\section*{Tunnelling between chiral edges at finite temperature}

\subsection*{The model}

Two edges $j=1,2$ of Laughlin fluids with filling factor $\nu=1/m$, where $m$ is an odd positive integer, are coupled at one point. Each edge is taken to be a chiral Luttinger liquid: a single branch of bosons that travel in one direction with speed $v$. The coordinate $y$ of each edge runs along its direction of propagation, and the contact lies at $y=0$. The free Hamiltonian is $H_0=\sum_{j}\sum_{k>0}\hbar vk\,b_{jk}^\dagger b_{jk}$, and the edge fields are
\begin{equation}
\phi_j(y,t)=\sum_{k>0}\sqrt{\frac{2\pi}{kL}}\;e^{-kv\tau/2}\left[b_{jk}\,e^{ik(y-vt)}+b_{jk}^\dagger\,e^{-ik(y-vt)}\right].
\label{eq:field}
\end{equation}
Here $[b_{jk},b_{j'k'}^\dagger]=\delta_{jj'}\delta_{kk'}$, and the edge length $L$ is taken to infinity, so that $(2\pi/L)\sum_k$ becomes $\int dk$. The short time $\tau$ cuts off the modes above the energy $E_c=\hbar/\tau$. The excess number of electrons per unit length is $\rho_j=(\sqrt{\nu}/2\pi)\,\partial_y\phi_j$, and $e>0$ is the elementary charge.

The contact is described by
\begin{equation}
H_T=wE_c\,(A+A^\dagger),\qquad A=F\,e^{i\sqrt{g}\,\phi_1(0)}\,e^{-i\sqrt{g}\,\phi_2(0)},
\label{eq:HT}
\end{equation}
with $g>0$ and a real, dimensionless amplitude $w$ that is independent of bias and temperature. The unitary operator $F$ commutes with the oscillators and records, in the total charges of the edges, the transfer of one particle from edge 1 to edge 2. The magnitude of that particle's charge is $e^*$. The tunnelling current $I$ is defined as $e^*$ times the net number of transfers from 1 to 2 per unit time.

Three premises fix the range of validity.
\begin{enumerate}
\item The edges have no coupling other than $H_T$. Each is held in equilibrium at temperature $T$ by its own reservoir, and the electrochemical potentials per electron differ by $\mu_1-\mu_2=eV$.
\item Tunnelling is weak: the current is calculated to second order in $w$, and we require $I/V\ll\nu e^2/h$.
\item Both $k_BT$ and $e^*|V|$ are much smaller than $E_c$, and the leading order in these ratios is kept.
\end{enumerate}

\begin{quote}
\emph{Pause and predict.} The operator $e^{i\sqrt g\,\phi}$ changes the charge on an edge. Is the change proportional to $g$ or to $\sqrt g$?
\end{quote}

\subsection*{Problem 1. The charge that tunnels}

Find the charge removed by $e^{i\sqrt g\,\phi_j(y')}$. Deduce $g$ for an electron and for a quasiparticle with $e^*=\nu e$.

\paragraph{Solution.}
We drop the edge index. At equal times Eq.~\eqref{eq:field} gives
\begin{equation}
[\phi(y),\phi(y')]=2i\int_0^\infty\frac{dk}{k}\,e^{-kv\tau}\sin k(y-y')=2i\arctan\frac{y-y'}{v\tau}.
\end{equation}
The derivative with respect to $y$ is $2\pi i\,\delta_\tau(y-y')$, where $\delta_\tau$ is a Lorentzian of unit area and half-width $v\tau$. Hence $[\rho(y),\phi(y')]=i\sqrt\nu\,\delta_\tau(y-y')$. Because this commutator is a number, commuting $\rho$ with a function of $\phi$ amounts to differentiating that function:
\begin{equation}
\left[\rho(y),e^{i\sqrt g\,\phi(y')}\right]=-\sqrt{g\nu}\;\delta_\tau(y-y')\,e^{i\sqrt g\,\phi(y')}.
\end{equation}
The operator therefore lowers the electron number near $y'$ by $\sqrt{g\nu}$, and its adjoint raises it by the same amount. Thus $A$ moves a particle from edge 1 to edge 2, with
\begin{equation}
e^*=e\sqrt{g\nu}.
\label{eq:charge}
\end{equation}
An electron has $g=1/\nu$, and a quasiparticle with $e^*=\nu e$ has $g=\nu$. In the model, two separate fluids exchange electrons, whereas two edges of one fluid exchange quasiparticles across the fluid between them.

\begin{quote}
\emph{Pause and predict.} The operator $A$ acts on two independent edges. If each edge contributes a factor $e^{gD(t)}$ to its correlation function, what is the total exponent?
\end{quote}

\subsection*{Problem 2. From exponentials to bosons}

Express $C(t)=\langle A^\dagger(t)A(0)\rangle$ through a correlation function of $\phi$. The time evolution and the thermal average are those of $H_0$.

\paragraph{Solution.}
Let $X$ and $Y$ be linear in the oscillators. Their commutator is a number, so the Baker--Campbell--Hausdorff formula gives $e^Xe^Y=e^{X+Y}e^{[X,Y]/2}$. The thermal state of $H_0$ is Gaussian with zero mean, so $\langle e^{X+Y}\rangle=e^{\langle(X+Y)^2\rangle/2}$. Together these give
\begin{equation}
\langle e^Xe^Y\rangle=\exp\left[\langle XY\rangle+\tfrac12\langle X^2\rangle+\tfrac12\langle Y^2\rangle\right].
\end{equation}
Put $X=\mp i\sqrt g\,\phi(0,t)$ and $Y=\pm i\sqrt g\,\phi(0,0)$. For either choice of sign the average is $e^{gD(t)}$, where
\begin{equation}
D(t)=\langle\phi(0,t)\phi(0,0)\rangle-\langle\phi(0,0)^2\rangle.
\end{equation}
The averages over the two edges multiply, and $F^\dagger F=FF^\dagger=1$. Therefore
\begin{equation}
C(t)=\langle A^\dagger(t)A(0)\rangle=\langle A(t)A^\dagger(0)\rangle=e^{2gD(t)}.
\label{eq:CD}
\end{equation}

\begin{quote}
\emph{Pause and predict.} Temperature supplies the time $\hbar/k_BT$. How do you expect $C(t)$ to decay before that time, and how after it?
\end{quote}

\subsection*{Problem 3. The thermal correlation function}

Evaluate $D(t)$ and $C(t)$, using the abbreviation $\vartheta=\pi k_BT/\hbar$.

\paragraph{Solution.}
A mode of frequency $\Omega=vk$ has the Bose occupation $n=1/(e^{\pi\Omega/\vartheta}-1)$. It contributes to $D$ in proportion to $(1+n)(e^{-i\Omega t}-1)+n(e^{i\Omega t}-1)$. Collecting the terms with $n$ gives
\begin{equation}
D(t)=\int_0^\infty\frac{d\Omega}{\Omega}\,e^{-\Omega\tau}\left[\left(e^{-i\Omega t}-1\right)-2n\,(1-\cos\Omega t)\right].
\end{equation}
Both parts follow from one integral, valid for $s>0$:
\begin{equation}
\int_0^\infty\frac{d\Omega}{\Omega}\,e^{-\Omega s}\left(e^{-i\Omega t}-1\right)=-\ln\left(1+\frac{it}{s}\right).
\label{eq:log}
\end{equation}
The two sides agree because both vanish at $t=0$ and both have the time derivative $-i/(s+it)$. The first part of $D$ is Eq.~\eqref{eq:log} with $s=\tau$. In the second part, expand $n=\sum_{l\ge1}e^{-l\pi\Omega/\vartheta}$ and apply twice the real part of Eq.~\eqref{eq:log} to each term:
\begin{equation}
D(t)=-\ln\left(1+\frac{it}{\tau}\right)-\sum_{l=1}^\infty\ln\left[1+\frac{t^2}{(\tau+l\pi/\vartheta)^2}\right].
\label{eq:D}
\end{equation}
Premise 3 gives $\vartheta\tau\ll1$, so we drop $\tau$ inside the sum. Euler's product $\prod_{l\ge1}(1+z^2/l^2\pi^2)=\sinh z/z$ then yields
\begin{equation}
e^{D(t)}=\frac{\tau}{i(t-i\tau)}\,\frac{\vartheta t}{\sinh\vartheta t}.
\end{equation}
The $\tau$ in the denominator places the singularity near $t=0$ above the real axis. To leading order in $\tau$ it becomes the instruction to pass below that point:
\begin{equation}
C(t)=\left[\frac{\vartheta\tau}{i\sinh\vartheta(t-i0)}\right]^{2g},
\label{eq:C}
\end{equation}
with the principal branch of the power. For $\tau\ll|t|\ll1/\vartheta$ the modulus is the power law $(\tau/|t|)^{2g}$. For $|t|\gg1/\vartheta$ it falls as $e^{-2g\vartheta|t|}$.

\begin{quote}
\emph{Pause and predict.} The bias has not yet appeared. At what frequency will it probe $C(t)$, and what changes for a transfer in the opposite direction?
\end{quote}

\subsection*{Problem 4. Two rates}

Write the forward and backward transfer rates, to second order in $w$, as Fourier transforms of $C(t)$.

\paragraph{Solution.}
A forward transfer moves $e^*/e$ electrons through the potential difference $\mu_1-\mu_2=eV$. It releases the energy $\hbar\omega=e^*V$, which the oscillators take up. Let $|a\rangle$ and $|b\rangle$ be eigenstates of $H_0$, and let $P_a$ be the thermal probability of $|a\rangle$. Fermi's golden rule gives the forward rate
\begin{equation}
W(\omega)=\frac{2\pi}{\hbar}(wE_c)^2\sum_{a,b}P_a\,|\langle b|A|a\rangle|^2\,\delta(E_b-E_a-\hbar\omega).
\end{equation}
Write the delta function as $(2\pi\hbar)^{-1}\int dt\,e^{i\omega t}e^{i(E_a-E_b)t/\hbar}$. The second exponential turns $\langle a|A^\dagger|b\rangle$ into $\langle a|A^\dagger(t)|b\rangle$, and the sum over $b$ is a completeness relation. With $E_c/\hbar=1/\tau$,
\begin{equation}
W(\omega)=\frac{w^2}{\tau^2}\int_{-\infty}^\infty dt\;e^{i\omega t}\,C(t).
\label{eq:W}
\end{equation}
A backward transfer is produced by $A^\dagger$ and releases the energy $-\hbar\omega$. By Eq.~\eqref{eq:CD} it has the same correlation function, so its rate is $W(-\omega)$. The current is
\begin{equation}
I=e^*\left[W(\omega)-W(-\omega)\right].
\label{eq:net}
\end{equation}

\begin{quote}
\emph{Pause and predict.} The function $C(t)$ is singular at $t=0$ and at $t=-i\pi/\vartheta$. On which horizontal line between these points is it real and positive? What does $e^{i\omega t}$ become there?
\end{quote}

\subsection*{Problem 5. The Fourier transform}

Evaluate Eq.~\eqref{eq:W} in terms of the scaled bias
\begin{equation}
x=\frac{\omega}{2\vartheta}=\frac{e^*V}{2\pi k_BT}.
\end{equation}

\paragraph{Solution.}
Write $\vartheta t=u-i\eta$ with real $u$ and $\eta$. The real part of $i\sinh(u-i\eta)$ is $\cosh u\,\sin\eta$, which is positive for $0<\eta<\pi$. The principal power in Eq.~\eqref{eq:C} is therefore analytic in this strip, and it decays exponentially as $u\to\pm\infty$. By Cauchy's theorem we may move the contour to the middle line $\eta=\pi/2$. There $i\sinh\vartheta t=\cosh u$ and $e^{i\omega t}=e^{\pi x}e^{2ixu}$, so
\begin{equation}
W(\omega)=\frac{w^2}{\tau^2}\,\frac{(\vartheta\tau)^{2g}}{\vartheta}\,e^{\pi x}J(x),\qquad
J(x)=\int_{-\infty}^\infty\frac{e^{2ixu}\,du}{\cosh^{2g}u}.
\end{equation}
Substitute $s=(1+\tanh u)/2$. Then $ds=2s(1-s)\,du$, $\cosh^{-2}u=4s(1-s)$ and $e^{2u}=s/(1-s)$. The integral becomes Euler's beta integral:
\begin{equation}
J(x)=2^{2g-1}\int_0^1 s^{g+ix-1}(1-s)^{g-ix-1}\,ds=2^{2g-1}\,\frac{|\Gamma(g+ix)|^2}{\Gamma(2g)}.
\end{equation}
The last step uses that $\Gamma(g-ix)$ is the complex conjugate of $\Gamma(g+ix)$. Since $2\vartheta\tau=2\pi k_BT/E_c$, the rate is
\begin{equation}
W(\omega)=\frac{w^2E_c}{\hbar}\left(\frac{2\pi k_BT}{E_c}\right)^{2g-1}e^{\pi x}\,\frac{|\Gamma(g+ix)|^2}{\Gamma(2g)}.
\label{eq:rate}
\end{equation}

\begin{quote}
\emph{Pause and predict.} Which factor in Eq.~\eqref{eq:rate} changes when the bias is reversed? Which function of $x$ does it leave in the difference of the two rates?
\end{quote}

\subsection*{Problem 6. The current}

Find the ratio of the two rates and the current $I(V,T)$. Evaluate the current for electrons at $\nu=1$.

\paragraph{Solution.}
The factor $|\Gamma(g+ix)|^2$ is even in $x$, so reversing the bias replaces $e^{\pi x}$ by $e^{-\pi x}$ and leaves the rest unchanged. The rates thus obey detailed balance, $W(\omega)/W(-\omega)=e^{2\pi x}=e^{e^*V/k_BT}$. Their difference contains $2\sinh\pi x$, and Eq.~\eqref{eq:net} becomes
\begin{equation}
\boxed{\,I=\frac{2e^*w^2E_c}{\hbar\,\Gamma(2g)}\left(\frac{2\pi k_BT}{E_c}\right)^{2g-1}\sinh\left(\frac{e^*V}{2k_BT}\right)\left|\Gamma\left(g+\frac{ie^*V}{2\pi k_BT}\right)\right|^2\,}
\label{eq:I}
\end{equation}
under premises 1 to 3. The current is odd in $V$ and has the sign of $V$. For a given contact, $I/T^{2g-1}$ is a function of the single variable $V/T$, so curves for different temperatures coincide when plotted in these variables.

Electrons at $\nu=1$ have $g=1$ and $e^*=e$. The reflection formula of the gamma function gives
\begin{equation}
|\Gamma(1+ix)|^2=\frac{\pi x}{\sinh\pi x},\qquad
\left|\Gamma\left(\tfrac12+ix\right)\right|^2=\frac{\pi}{\cosh\pi x}.
\label{eq:reflect}
\end{equation}
With the first identity the hyperbolic sines cancel, and the factor $T$ cancels against the $1/T$ in $x$. What remains is $I=4\pi^2w^2(e^2/h)V$, an ohmic current that is independent of temperature.

\begin{quote}
\emph{Pause and predict.} The current is $T^{2g-1}$ times a function of $V/T$. If $T$ drops out at high bias, what power of $V$ must remain?
\end{quote}

\subsection*{Problem 7. Low and high bias}

Find the linear conductance $G_0=\lim_{V\to0}I/V$ and the current for $x\to\infty$. Check the second result by a calculation at $T=0$.

\paragraph{Solution.}
For small $x$, put $\sinh\pi x\simeq\pi x$ and $|\Gamma(g+ix)|^2\simeq\Gamma(g)^2$ in Eq.~\eqref{eq:I}:
\begin{equation}
G_0=4\pi^2w^2\,\frac{e^{*2}}{h}\,\frac{\Gamma(g)^2}{\Gamma(2g)}\left(\frac{2\pi k_BT}{E_c}\right)^{2g-2}.
\label{eq:G0}
\end{equation}
For $g>1$ this vanishes as $T\to0$. For $g<1$ it grows without bound, so premise 2 sets a lower limit on the temperature at small bias.

For $x\to\infty$ at fixed $g$, Stirling's formula gives $|\Gamma(g+ix)|^2\simeq2\pi x^{2g-1}e^{-\pi x}$. The decaying exponential cancels the growth of $\sinh\pi x\simeq e^{\pi x}/2$, and the product tends to $\pi x^{2g-1}$. The powers of $T$ cancel as well:
\begin{equation}
I\simeq\frac{2\pi e^*w^2E_c}{\hbar\,\Gamma(2g)}\left(\frac{e^*V}{E_c}\right)^{2g-1},\qquad 2\pi k_BT\ll e^*V\ll E_c.
\label{eq:high}
\end{equation}

At $T=0$ the sum in Eq.~\eqref{eq:D} is absent, and Euler's gamma integral gives
\begin{equation}
C(t)=\left(1+\frac{it}{\tau}\right)^{-2g}=\frac{1}{\Gamma(2g)}\int_0^\infty dz\;z^{2g-1}e^{-z}e^{-izt/\tau}.
\end{equation}
The time integral in Eq.~\eqref{eq:W} now produces $2\pi\delta(\omega-z/\tau)$. For $V>0$ the backward rate vanishes, and the forward rate is
\begin{equation}
W(\omega)=\frac{2\pi w^2}{\tau\,\Gamma(2g)}\,(\omega\tau)^{2g-1}e^{-\omega\tau}.
\label{eq:zero}
\end{equation}
For $\omega\tau=e^*V/E_c\ll1$, the current $e^*W$ reproduces Eq.~\eqref{eq:high}, prefactor included.

\begin{quote}
\emph{Pause and predict.} At $T>0$ the current rises linearly from $V=0$ for every $g$. For which $g$ must it turn over and fall?
\end{quote}

\subsection*{Problem 8. The sign of the differential conductance}

Show that $dI/dV$ from Eq.~\eqref{eq:I} turns negative at high bias for $g<1/2$ and stays positive for $g\ge1/2$. Locate the turning point for $g=1/3$.

\paragraph{Solution.}
Since $I$ is odd, take $V>0$. Define the local exponent $p=d\ln I/d\ln V$ at fixed $T$. Then $dI/dV=p\,I/V$, which has the sign of $p$. In terms of the digamma function $\psi=\Gamma'/\Gamma$, the derivative of $\ln|\Gamma(g+ix)|^2$ with respect to $x$ is $-2\,\mathrm{Im}\,\psi(g+ix)$, so
\begin{equation}
p(x)=x\left[\pi\coth\pi x-2\,\mathrm{Im}\,\psi(g+ix)\right].
\label{eq:p}
\end{equation}
As $x\to0$, $p$ tends to 1. At large $x$, the expansion $\psi(z)\simeq\ln z-1/(2z)$ gives $\mathrm{Im}\,\psi(g+ix)\simeq\pi/2-(g-\tfrac12)/x$, so $p$ tends to $2g-1$. For $g<1/2$ the continuous function $p$ therefore passes through zero, and $dI/dV$ is negative at high bias.

For $g\ge1/2$ we use the partial-fraction series of the digamma function,
\begin{equation}
\mathrm{Im}\,\psi(g+ix)=\sum_{l=0}^\infty\frac{x}{(l+g)^2+x^2}.
\end{equation}
Each term decreases as $g$ grows, so $p$ increases with $g$ at fixed $x$. At $g=1/2$ the second identity in Eq.~\eqref{eq:reflect} makes $I$ proportional to $\tanh\pi x$, whose local exponent is $2\pi x/\sinh2\pi x$. Hence
\begin{equation}
p(x)\ge\frac{2\pi x}{\sinh2\pi x}>0\qquad\text{for }g\ge\tfrac12.
\end{equation}

Quasiparticles at $\nu=1/3$ have $g=1/3$ and $e^*=e/3$. A numerical solution of $p=0$ places the maximum of the current at $x=0.381$, that is, at $e^*V=2.40\,k_BT$. At high bias this current falls as $V^{-1/3}$.

\begin{quote}
\emph{Pause and predict.} Now let electrons tunnel between two separate $\nu=1/3$ fluids. Which powers of $T$ and $V$ appear? Can the current have a maximum?
\end{quote}

\subsection*{Problem 9. Electrons between two $\nu=1/3$ fluids}

Reduce Eq.~\eqref{eq:I} to elementary functions for this contact, and find $dI/dV$ and $p$.

\paragraph{Solution.}
Equation~\eqref{eq:charge} with $e^*=e$ gives $g=3$. The recurrence $\Gamma(3+ix)=(2+ix)(1+ix)\Gamma(1+ix)$ and Eq.~\eqref{eq:reflect} give
\begin{equation}
\sinh(\pi x)\,|\Gamma(3+ix)|^2=\pi x\,(1+x^2)(4+x^2).
\end{equation}
With $\Gamma(6)=5!$ and $h=2\pi\hbar$, the current becomes a polynomial in bias and temperature:
\begin{equation}
I=\frac{\pi^2w^2}{30}\,\frac{e^2}{h}\,V\,\frac{\left[(eV)^2+(2\pi k_BT)^2\right]\left[(eV)^2+(4\pi k_BT)^2\right]}{E_c^4}.
\label{eq:poly}
\end{equation}
Taking out the linear conductance, we obtain
\begin{equation}
I=G_0V\,(1+x^2)\left(1+\frac{x^2}{4}\right),\qquad
G_0=\frac{2\pi^2w^2}{15}\,\frac{e^2}{h}\left(\frac{2\pi k_BT}{E_c}\right)^4,
\label{eq:three}
\end{equation}
in agreement with Eq.~\eqref{eq:G0} at $g=3$. The current goes as $T^4V$ at low bias and as $V^5$ at high bias. Differentiation gives
\begin{equation}
\frac{dI}{dV}=G_0\left(1+\frac{15}{4}x^2+\frac54x^4\right),\qquad
p=1+\frac{2x^2}{1+x^2}+\frac{2x^2}{4+x^2}.
\label{eq:slope}
\end{equation}
The differential conductance is at least $G_0$, so the current has no maximum. The exponent $p$ rises monotonically from 1 towards 5 and passes the midpoint $p=3$ at $x=\sqrt2$.

The plot below shows the local exponent $p(x)$ of Eq.~\eqref{eq:p} for this contact, $g=3$, together with the cases $g=1$, $1/2$ and $1/3$. Every curve starts from the ohmic value $p=1$ and tends to $2g-1$ at high bias, and for $g=1$ the current stays ohmic throughout. The borderline curve $g=1/2$ approaches zero from above, while the quasiparticle curve $g=1/3$ crosses zero at $x=0.381$, beyond which $dI/dV$ is negative.

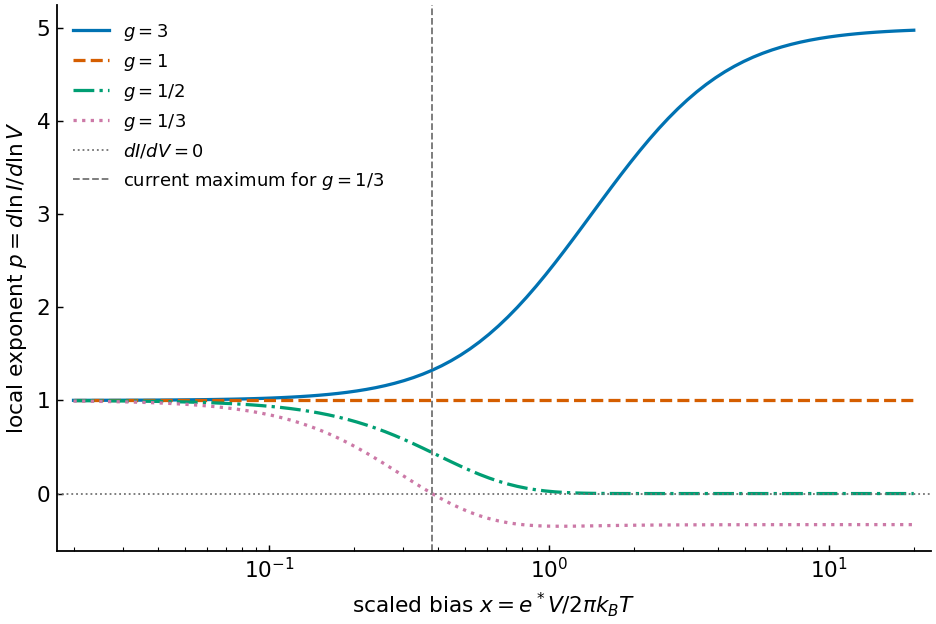

\begin{quote}
\emph{Pause and predict.} Halving the temperature divides $G_0$ by 16. Does it reduce the current at $x>1$ by a larger or a smaller factor?
\end{quote}

\subsection*{Problem 10. A contact in numbers}

Two $\nu=1/3$ fluids at $T=100$~mK exchange electrons through a model contact with the assumed parameters $w=0.2$ and $E_c=2$~meV. Find $G_0$ and the bias at which $p=3$. Tabulate $I$, $dI/dV$ and $p$ at $V=20$, $50$, $100$ and $200\,\mu\mathrm{V}$, check the premises, and find the effect of halving $T$.

\paragraph{Solution.}
The scaled bias is $x=V/V_T$, with $V_T=2\pi k_BT/e=54.1\,\mu\mathrm{V}$. The exponent reaches 3 at $V=\sqrt2\,V_T=76.6\,\mu\mathrm{V}$, whatever the values of $w$ and $E_c$. For the model contact, Eq.~\eqref{eq:three} gives $G_0=1.10$~pS, and Eqs.~\eqref{eq:three} and \eqref{eq:slope} give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$V$ ($\mu$V) & $x$ & $I$ (fA) & $dI/dV$ (pS) & $p$\\
\hline
$20$ & $0.369$ & $0.0257$ & $1.68$ & $1.31$\\
$50$ & $0.923$ & $0.123$ & $5.59$ & $2.27$\\
$100$ & $1.85$ & $0.895$ & $31.0$ & $3.47$\\
$200$ & $3.69$ & $14.2$ & $312$ & $4.41$\\
\hline
\end{tabular}
\end{center}

The ratio $I/V$ is largest in the last row, where it is $5.5 \times 10^{-6}$ times $\nu e^2/h$, so premise 2 is met. The small ratios of premise 3 are $k_BT/E_c=0.0043$ and, in the last row, $eV/E_c=0.10$. At that bias the cutoff factor $e^{-\omega\tau}$ of the zero-temperature rate, Eq.~\eqref{eq:zero}, which the leading order replaces by 1, equals $0.90$.

When $T$ is halved, the second bracket of Eq.~\eqref{eq:poly} takes the former value of the first, and this common factor cancels in the ratio of the currents. With $x$ evaluated at the original temperature,
\begin{equation}
\frac{I(V,T/2)}{I(V,T)}=\frac{(eV)^2+(\pi k_BT)^2}{(eV)^2+(4\pi k_BT)^2}=\frac{x^2+\tfrac14}{x^2+4}.
\end{equation}
The ratio is $0.0934$ at $20\,\mu\mathrm{V}$ and $0.787$ at $200\,\mu\mathrm{V}$. It rises from $1/16$ in the linear regime, where $I\propto T^4V$, towards 1 in the high-bias regime, where $I\propto V^5$.